Dear colleague,

A ferroelectric capacitor aged in one polarisation state and then switched faster than its defects can follow has a hysteresis loop displaced along the field axis. For defect dipoles with six possible orientations, the displacement is set by the internal bias field

$$E_b=\frac{NW}{P_s}\,\frac{\sinh w}{\cosh w+2},\qquad w=\frac{W}{kT}.$$

Here $N$ is the number of defect dipoles per volume, $W$ the energy that separates an aligned dipole from a transverse one, $P_s$ the spontaneous polarisation, $T$ the ageing temperature and $k$ Boltzmann's constant. The derivation follows, with its premises first.

## Premises and conventions

1. **Polarisation.** The capacitor is a single domain with its polar axis along $\hat z$. Its spontaneous polarisation is $\sigma P_s\hat z$, with $\sigma=+1$ in the aged state and $\sigma=-1$ after reversal. The field $E$ is counted positive along $+\hat z$, so a positive field favours the aged state.

2. **Defects.** Each defect is an acceptor ion on the B site of a perovskite cell, with an oxygen vacancy on one of the six nearest oxygen sites. The unit vectors from the ion to these sites are $\mathbf n_i=\pm\hat x,\pm\hat y,\pm\hat z$. The defect dipole points along $\mathbf n_i$.

3. **Site energies.** The polarisation acts on a defect through
$$\varepsilon_i(\sigma)=-\sigma W\,n_{i,z},\qquad W>0,$$
where $n_{i,z}=\mathbf n_i\cdot\hat z$. The defects do not interact with one another.

4. **Ageing.** At zero applied field, in the state $\sigma=+1$ and at temperature $T$, the vacancies hop among their six sites until they reach thermal equilibrium.

5. **Fast reversal.** While the polarisation is reversed and the loop is recorded, no vacancy hops. This happens at the ageing temperature.

6. **Host crystal.** Without defects, the states $\sigma=\pm1$ have equal free energy at zero field and the same linear dielectric response. The capacitor's voltage source fixes $E$.

Premise 3 gives the energies in both states. The last column names the occupation probabilities reached by ageing.

| Site | Number of sites | Energy, $\sigma=+1$ | Energy, $\sigma=-1$ | Probability per site |
|---|---|---|---|---|
| $+\hat z$ | 1 | $-W$ | $+W$ | $p_+$ |
| $-\hat z$ | 1 | $+W$ | $-W$ | $p_-$ |
| $\pm\hat x,\pm\hat y$ | 4 | $0$ | $0$ | $p_\perp$ |

## Step 1: the populations after ageing

Let $p_i$ be the probability that the vacancy of a defect occupies site $i$. Since the defects are independent, the free energy per defect is

$$\phi(\{p_i\})=\sum_{i=1}^{6}p_i\,\varepsilon_i(+1)+kT\sum_{i=1}^{6}p_i\ln p_i .$$

The first sum is the mean energy. The second is $-T$ times the configurational entropy. Equilibrium minimises $\phi$ subject to $\sum_i p_i=1$. With a Lagrange multiplier $\lambda$ for this constraint,

$$\varepsilon_i(+1)+kT(\ln p_i+1)-\lambda=0 ,$$

so $p_i$ is proportional to $e^{-\varepsilon_i(+1)/kT}$. The second derivatives of $\phi$ are $kT/p_i>0$ on the diagonal and zero elsewhere. The function is therefore strictly convex, and this stationary point is its unique minimum.

Normalisation requires the sum of the six Boltzmann factors:

$$Z=e^{w}+e^{-w}+4=2(\cosh w+2).$$

The populations are

$$p_+=\frac{e^{w}}{Z},\qquad p_-=\frac{e^{-w}}{Z},\qquad p_\perp=\frac1Z .$$

The four transverse sites contribute the 4 in $Z$, which becomes the 2 beside $\cosh w$ once the common factor has been taken out.

## Step 2: the alignment

Define the alignment $m$ as the mean of $n_{i,z}$. The transverse sites have $n_{i,z}=0$, so

$$m=p_+-p_-=\frac{e^w-e^{-w}}{e^w+e^{-w}+4}=\frac{\sinh w}{\cosh w+2}.$$

The same result follows from $m=d\ln Z/dw$, because differentiating $Z$ gives $e^w-e^{-w}$.

The transverse sites dilute the alignment without contributing to it. They must be counted in the normalisation even though their energy is zero.

## Step 3: the energy cost of reversal

By premise 5 the probabilities $p_i$ keep their aged values when $\sigma$ changes sign. The defect energy per volume in either state is then

$$u(\sigma)=N\sum_i p_i\,\varepsilon_i(\sigma)=-\sigma NW\sum_i p_i n_{i,z}=-\sigma NWm .$$

Reversal from $\sigma=+1$ to $\sigma=-1$ raises it by

$$u(-1)-u(+1)=2NWm .$$

The configurational entropy depends on the $p_i$ alone. Since these are frozen, it is equal in the two states, and the energy difference is also the free-energy difference.

## Step 4: from energy to field

At fixed field, the two states are compared through the potential obtained by subtracting the electrical work term from the free energy. Per volume it reads

$$g(\sigma,E)=g_0(E)-\sigma P_sE-\sigma NWm .$$

The term $g_0(E)$ collects everything that is independent of $\sigma$: the host free energy, the linear dielectric energy and the frozen configurational entropy.

The applied field also acts directly on the defect dipoles. If each has a moment $\mu$ along $\mathbf n_i$, this adds $-N\mu mE$ to the potential. With frozen populations that term has the same value for both signs of $\sigma$, so it belongs to $g_0$ and drops out of the comparison.

Collecting the terms proportional to $\sigma$ gives

$$g(\sigma,E)=g_0(E)-\sigma P_s\left(E+\frac{NWm}{P_s}\right).$$

The frozen defects therefore enter the comparison of the two states as an additional field of strength

$$E_b=\frac{NWm}{P_s}=\frac{NW}{P_s}\,\frac{\sinh w}{\cosh w+2}.$$

This is the stated result. The factors of two cancel: reversal costs $2NWm$ in defect energy, and a field $E_b$ separates the two polarisation states by $2P_sE_b$. The bias field points along the aged polarisation.

## Step 5: what the loop shows

To connect $E_b$ with a recorded loop, one further premise is needed. Let a state $\sigma$ switch when the gain $g(\sigma,E)-g(-\sigma,E)$ reaches the threshold $2P_sE_c$, with the same $E_c>0$ for both directions. From Step 4,

$$g(\sigma,E)-g(-\sigma,E)=-2\sigma P_s(E+E_b).$$

Setting this equal to $2P_sE_c$ gives the two coercive fields:

$$E_{+\to-}=-E_b-E_c,\qquad E_{-\to+}=-E_b+E_c .$$

Their mean is $-E_b$ and their separation is $2E_c$. The loop is thus centred at a negative field when the capacitor was aged with positive polarisation. From a measured pair of coercive fields you obtain

$$E_b=-\frac{E_{+\to-}+E_{-\to+}}{2}.$$

There is a direct consequence for memory retention. At zero field, the reversed state $\sigma=-1$ remains below its switching threshold if $E_{-\to+}>0$, which means $E_b<E_c$. If $E_b>E_c$, the reversed state switches back once the field is removed. Both states can be stored within this threshold model when the bias is smaller than the coercive field.

## Step 6: how the bias depends on temperature and site energy

Differentiating the alignment and using $\cosh^2w-\sinh^2w=1$,

$$\frac{dm}{dw}=\frac{\cosh w(\cosh w+2)-\sinh^2w}{(\cosh w+2)^2}
=\frac{2\cosh w+1}{(\cosh w+2)^2}>0 .$$

At fixed $N$, $W$ and $P_s$, a higher ageing temperature lowers $w$ and hence lowers the equilibrium bias.

For large $w$, $m$ tends to 1 and the bias tends to its ceiling $NW/P_s$. All dipoles are then aligned. Since $\sinh w<\cosh w+2$, the bias stays below this ceiling at every finite $w$.

For small $w$, the Taylor series is

$$m=\frac w3-\frac29\,\frac{w^5}{5!}+\dots$$

The cubic term is absent. The leading term gives

$$E_{b,\mathrm{lin}}=\frac{NW^2}{3P_skT}.$$

This linear form is an upper bound for every $w>0$. To see this, expand the difference

$$w(\cosh w+2)-3\sinh w=\sum_{j=2}^{\infty}\frac{(2j-2)\,w^{2j+1}}{(2j+1)!}>0 .$$

The coefficient of $w^{2j+1}$ for $j\ge1$ is $1/(2j)!-3/(2j+1)!=(2j-2)/(2j+1)!$, which vanishes at $j=1$. The terms linear in $w$ cancel separately, because $w+2w-3w=0$. Dividing the inequality by $3(\cosh w+2)$ gives $m<w/3$, and therefore $E_b<E_{b,\mathrm{lin}}$.

The alignment $m$, which is the bias in units of its ceiling $NW/P_s$, is plotted against $w$ together with the linear form $w/3$; no other parameter enters. The two curves nearly coincide up to about $w=1$. Beyond that the full result bends away below the line and approaches the ceiling, while the linear form passes through it at $w=3$.

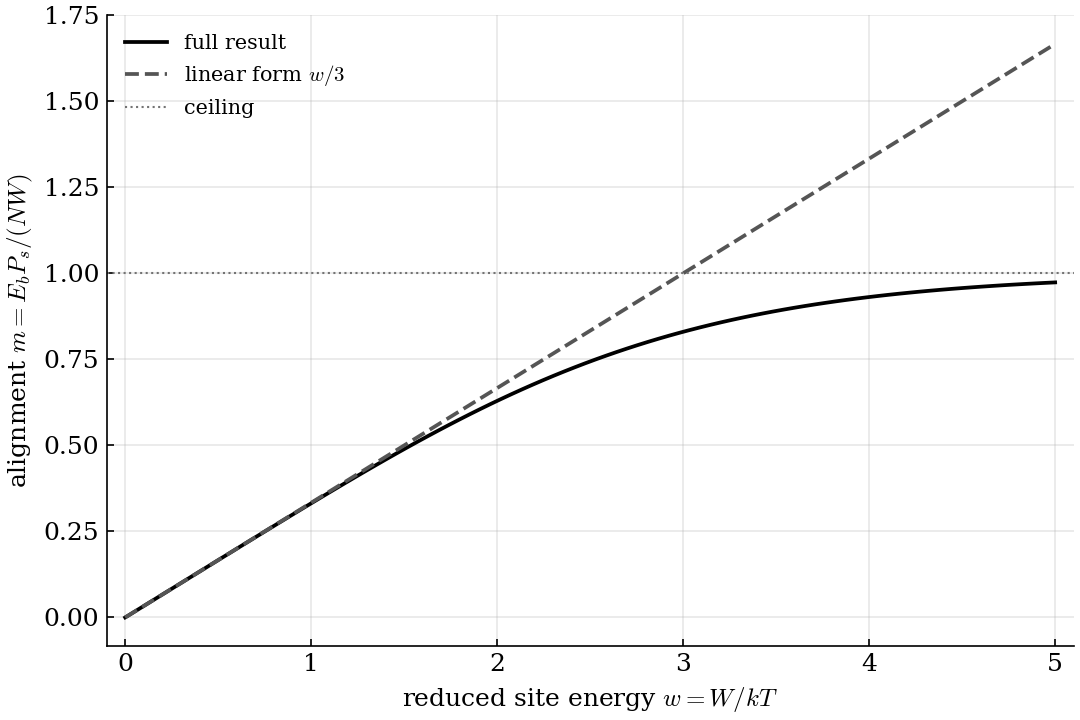

## Step 7: reading the formula backwards

If you know $E_b$, $N$, $P_s$ and $T$, the site energy follows from

$$w\,\frac{\sinh w}{\cosh w+2}=\frac{E_bP_s}{NkT}.$$

The left side is zero at $w=0$. Its derivative $m+w\,dm/dw$ is positive for $w>0$, and the left side grows without bound. Each positive measured bias therefore corresponds to one value of $w$, and hence one value of $W$.

The inequality of Step 6 supplies a lower bound without solving this equation:

$$W>\sqrt{\frac{3kT\,P_sE_b}{N}} .$$

## Step 8: how fast the reversal must be

Premise 5 can be turned into a tolerance. Suppose that, at the moment of measurement, a fraction $f$ of the defects have their vacancy on a different site from the one it occupied at reversal. Moving a vacancy changes its $n_{i,z}$ by at most 2, so the alignment changes by at most $2f$. The error in the bias satisfies

$$|\delta E_b|\le\frac{2fNW}{P_s},\qquad \frac{|\delta E_b|}{E_b}\le\frac{2f}{m}.$$

A relative error of at most one tenth is guaranteed when $f\le m/20$.

The opposite limit is a long hold in the reversed state. If the vacancies equilibrate again with $\sigma=-1$, the energies of the $+\hat z$ and $-\hat z$ sites are exchanged, and so are their populations. The alignment becomes $-m$ and the bias becomes $-E_b$. The defects then favour the newly held state.

A change of temperature between ageing and measurement is handled in the same way. If no vacancy hops during the change, $m$ keeps the value set at the ageing temperature. With $W'$ and $P_s'$ denoting the values at the measuring temperature,

$$E_b'=\frac{NW'}{P_s'}\,m\!\left(\frac{W}{kT}\right).$$

If the site energy is proportional to the spontaneous polarisation, then $W'/P_s'=W/P_s$ and the bias is the same at both temperatures.

## Numerical illustration: a model of Fe-doped tetragonal Pb(Zr,Ti)O₃

Take a capacitor aged at 100 °C, or 373.15 K, with an iron content of 0.01 per formula unit. The remaining inputs are assumed model parameters:

- cell volume $v$ = 0.064 nm³, with one formula unit per cell;
- spontaneous polarisation $P_s$ = 0.4 C/m²;
- site energy $W$ = 30 meV;
- symmetric coercive field $E_c$ = 1500 V/mm.

The defect density needs a charge balance. The model assigns each iron ion a charge $-e$ relative to the site it replaces and each oxygen vacancy a charge $+2e$. With no other charged species, neutrality provides one vacancy for every two iron ions. If each vacancy is bound to one iron ion, and $x$ denotes the iron content per formula unit,

$$N=\frac{x}{2v}.$$

This gives $N$ = 7.81 × 10²⁵ m⁻³. The iron ions without a vacancy carry no defect dipole in this model.

The reduced site energy is $w$ = 0.933. The populations after ageing are:

| Site | Probability per site |
|---|---|
| $+\hat z$ | 0.367 |
| $-\hat z$ | 0.0567 |
| each transverse site | 0.144 |

The difference of the first two entries is the alignment, $m$ = 0.310. The ceiling $NW/P_s$ is 939 V/mm. Multiplying it by $m$ gives

**$E_b$ = 290.8 V/mm.**

The linear formula gives 291.9 V/mm, which lies above this value as Step 6 requires. Using the calculated bias in the lower bound of Step 7 gives $W$ > 29.94 meV, consistent with the assumed site energy.

The model's coercive fields are −1790 V/mm for switching out of the aged state and 1210 V/mm for switching back into it. They have opposite signs, so both polarisation states remain stored at zero field. To guarantee a bias error of at most one tenth, the fraction of defects with a displaced vacancy during the measurement must not exceed 0.0155.

These fields follow from the assumed parameters and describe the model capacitor.